Photoionising hydrogen 1s with two radial functions

The 1s photoionisation cross section of a one-electron atom can be found from two radial functions: the bound one and a single p wave at the final energy. You will first solve the pair at threshold, then at any energy, and then test the plane-wave (Born) result. At each "Predict", write down your answer before reading on.

Premises and units

The nucleus is a fixed point charge Z. The electron is nonrelativistic, the light is weak and linearly polarised along z, and the electric dipole approximation holds. The cross section σ counts one 1s electron.

Lengths are in a₀/Z and energies in Z²Eₕ, where Eₕ is the hartree. The ionisation energy I = Z²Eₕ/2 is then 1/2. An outgoing electron of wave number k has energy k²/2, so the photon energy is w = (1 + k²)/2. Two useful forms follow:

ħω/I = 1 + k²,  η = √(I/(ħω − I)) = 1/k.

With final states normalised per unit energy, ⟨E|E′⟩ = δ(E − E′), the golden rule gives

σ = 4π²α (a₀/Z)² w |⟨E|z|1s⟩|².  (1)

Predict: which angular momentum does the final state have?

The 1s function is spherical and z = r cos θ, so z|1s⟩ has the angular shape Y₁₀. Final states with any other angular part are orthogonal to it. The angular integral is 1/√3, and

σ = (4π²/3) α (a₀/Z)² w D²,  D = ∫₀^∞ u₁ₛ(r) r u(r) dr,  (2)

with u₁ₛ = 2r e^(−r). Here u is r times the radial p function. Everything now rests on one number, D.

Stage 1: the smallest case, k = 0

At zero kinetic energy the p wave obeys

u″ = (2/r² − 2/r) u.

Its regular solution, with the normalisation that Stage 2 will confirm, is

u₀(r) = √(2r) J₃(√(8r)) = 4r² Σₙ (−2r)ⁿ/[n!(n + 3)!],  n = 0, 1, 2, …  (3)

Predict: the overlap contains r⁴ e^(−r) times the series. Can you avoid integrating with r⁴ directly?

Use r³ and a free parameter s. Since ∫₀^∞ rⁿ⁺³ e^(−sr) dr = (n + 3)!/sⁿ⁺⁴, the factorial (n + 3)! cancels in each term. The sum becomes

G(s) = s⁻⁴ Σₙ (−2/s)ⁿ/n! = s⁻⁴ e^(−2/s).

A derivative with respect to −s supplies the missing power of r:

−G′(1) = (4 − 2) e⁻² = 2e⁻².

The prefactors 2 and 4 multiply this, so

D₀ = 16 e⁻² = 2.17.  (4)

Now insert w = 1/2 into (2):

σ(threshold) = (2⁹π²/3) e⁻⁴ α (a₀/Z)² = 6.30/Z² Mb,  (5)

where 1 Mb = 10⁻¹⁸ cm². For hydrogen, Z = 1, this applies at ħω = I = 13.61 eV.

Predict: does the cross section start from zero at threshold?

It does not. The attractive Coulomb field leaves a finite p-wave overlap as k → 0, and (5) is its value.

Stage 2: the same two functions at any energy

For k > 0 the regular Coulomb p wave is

uₖ(r) = Aₖ r² e^(−ikr) ₁F₁(2 + iη; 4; 2ikr).  (6)

Energy normalisation requires amplitude √(2/(πk)) at large r. The standard Coulomb constant C₁ = (1/3) e^(πη/2) |Γ(2 + iη)| makes C₁(kr)² e^(−ikr) ₁F₁ a wave of unit amplitude. Hence Aₖ = √(2/(πk)) C₁k². With |Γ(2 + iη)|² = (1 + η²) πη/sinh(πη), this becomes

Aₖ = (2/3) √[(1 + k²)/(1 − e^(−2πη))].  (7)

Check the limit promised above. As k → 0, Aₖ → 2/3. In the same limit the hypergeometric function becomes Σₙ 6(−2r)ⁿ/[n!(n + 3)!], because iη · 2ikr = −2r. The product is (3), normalisation included.

Predict: will the trick with r³ and s still work?

It does. Integrate the hypergeometric series term by term for large s. The factorials cancel again and leave a binomial series:

J(s) = ∫₀^∞ r³ e^(−(s+ik)r) ₁F₁(2 + iη; 4; 2ikr) dr
= 6 (s + ik)⁻⁴ [(s + ik)/(s − ik)]^(2+iη).

Both sides are analytic for Re s > 0, so the result extends to s = 1. Write s + ik = √(s² + k²) e^(iθ) with θ = arctan(k/s). The phases e^(−4iθ) and e^(4iθ) cancel, and

J(s) = 6 (s² + k²)⁻² exp[−2η arctan(k/s)].  (8)

Now differentiate, holding η fixed:

−J′(s) = J(s) (4s − 2ηk)/(s² + k²).  (9)

Predict: what is the bracket 4s − 2ηk at s = 1?

Since ηk = 1 at every energy, it is 4 − 2 = 2, the same subtraction as in Stage 1. Remember it, because it will explain a trap in the Born limit. For positive k, arctan k = arccot η, so

D = 24 Aₖ (1 + k²)⁻³ exp(−2η arccot η),

D² = 2⁸ (1 + k²)⁻⁵ exp(−4η arccot η)/(1 − e^(−2πη)).  (10)

Put this into (2) with w = (1 + k²)/2:

σ = (2⁹π²/3) α (a₀/Z)² (I/ħω)⁴ exp(−4η arccot η)/(1 − e^(−2πη)).  (11)

This is the Stobbe formula.

Comparison with the two-function threshold model

Let k → 0 in (11). Then η → ∞, η arccot η → 1, and e^(−2πη) → 0. The general formula reduces to (5), with no constant left to adjust.

Predict: just above threshold, does σ rise or fall?

The term e^(−2π/k) vanishes faster than any power of k. The remaining logarithm is −4 ln(1 + k²) − 4(arctan k)/k = −4 − (8/3)k² + …, so

σ ≈ σ(threshold) [1 − (8/3)(ħω − I)/I]

to first order in (ħω − I)/I. The cross section falls from its threshold value with a finite slope.

Stage 3: replace the Coulomb wave by a plane wave

The Born approximation takes the final state as a plane wave. The Fourier transform of the 1s function is

φ(k) = 2√2/[π(1 + k²)²].

For eigenstates of the same Hamiltonian, the commutator [z, H] = ip_z, with momentum in units of ħZ/a₀, makes |⟨f|z|i⟩| equal to |⟨f|p_z|i⟩|/w. A plane wave is not an eigenstate of the Coulomb Hamiltonian.

Predict: do the position and momentum forms still agree?

Compare the amplitudes:

momentum form: |k_z| φ/w = 2|k_z| φ/(1 + k²),
position form: |∂φ/∂k_z| = 4|k_z| φ/(1 + k²).

They differ by a factor 2 at every k, hence by 4 in the cross section. Equation (9) shows the origin. Removing the Coulomb field from the final state sets η = 0, and the bracket becomes 4 instead of 2. The lost term 2ηk equals 2 at every energy, so raising the energy does not repair the position form.

Take the momentum form. Per unit energy, the plane waves have weight k in each solid angle, and the directional integral of k_z² is 4πk²/3. Equation (1) gives

σ_B = (2⁸π/3) α (a₀/Z)² k³/(1 + k²)⁵.  (12)

At large k this falls as k⁻⁷, or as (I/ħω)^(7/2). At threshold it vanishes, while the Coulomb result (5) stays finite.

The plot below shows σ from (11) and σ_B from (12) against the photon energy for hydrogen, Z = 1. The Coulomb result falls steadily from its threshold value, whereas the plane-wave result rises from zero, passes through a maximum and then falls. The curves cross once, and beyond the crossing the plane-wave formula gives the larger cross section over the rest of the plotted range.

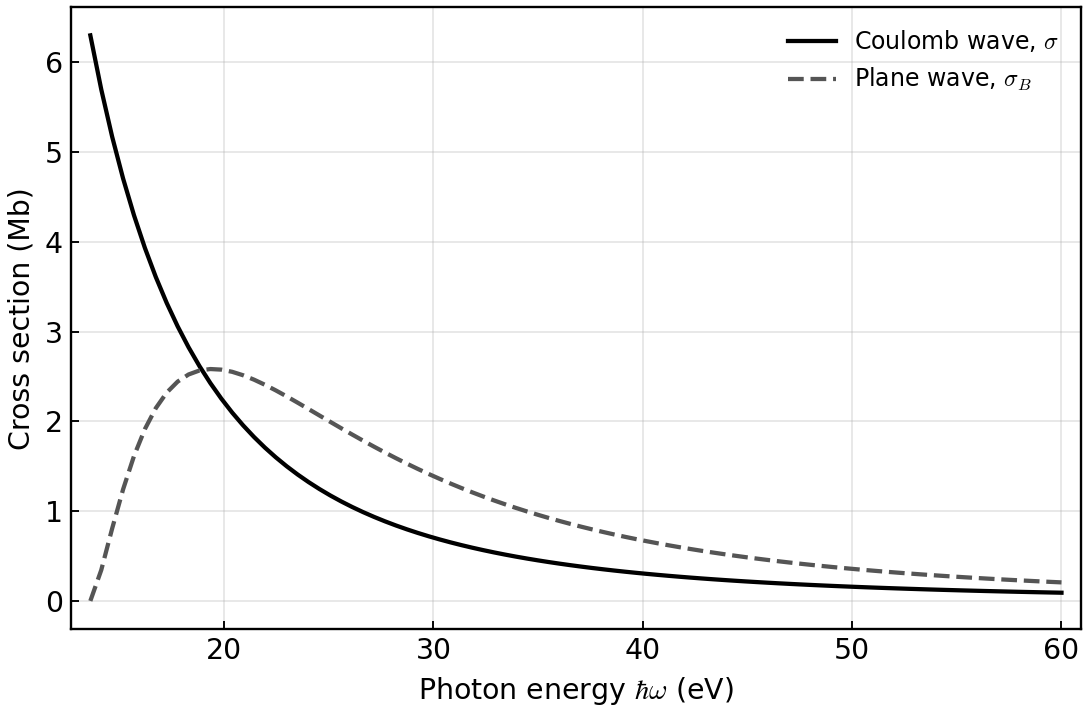

How is the Born limit approached?

Divide (11) by (12) and use arccot η = π/2 − arctan η:

Q = σ/σ_B = e^(−πη) B(η),
B(η) = (1 + η²) exp(4η arctan η) πη/sinh(πη).  (13)

Predict: does B contain a term linear in η?

It does not, because B is even in η. Its expansion is

B = 1 + (5 − π²/6)η² + …

Thus Q → 1 as η → 0, and its first correction is −πη, carried by the factor e^(−πη). Since η falls as the inverse square root of the kinetic energy, the approach is slow. Solving Q = 9/10 on the small-η side gives η = 0.0348, or a photon energy of 1.12 × 10⁴ eV for hydrogen. That energy is a property of formulas (11) and (12) under the stated premises.

Numbers for hydrogen from threshold to 100 eV

At threshold: σ = 6.30 Mb.

At 20 eV: η = 1.46, σ = 2.21 Mb, Q = 0.860, e^(−πη) = 0.0102.

At 40 eV: η = 0.718, σ = 0.306 Mb, Q = 0.454, e^(−πη) = 0.105.

At 70 eV: η = 0.491, σ = 0.0577 Mb, Q = 0.450, e^(−πη) = 0.214.

At 100 eV: η = 0.397, σ = 0.0194 Mb, Q = 0.473, e^(−πη) = 0.287.

Predict from the last line: is e^(−πη) by itself a substitute for Q at this energy?

It is not. There B = 1.65, so the even terms in η still matter. The full ratio Q is below 1/2, which means that the plane-wave formula gives more than twice the Coulomb cross section at the upper end of the range.

Final check: change the nuclear charge

Predict: at fixed ħω/I, how does σ change when Z doubles?

Fixed ħω/I means fixed η. Every factor in (11) stays the same except (a₀/Z)², so σ falls to one quarter. The photon energy itself must rise fourfold, because I is proportional to Z².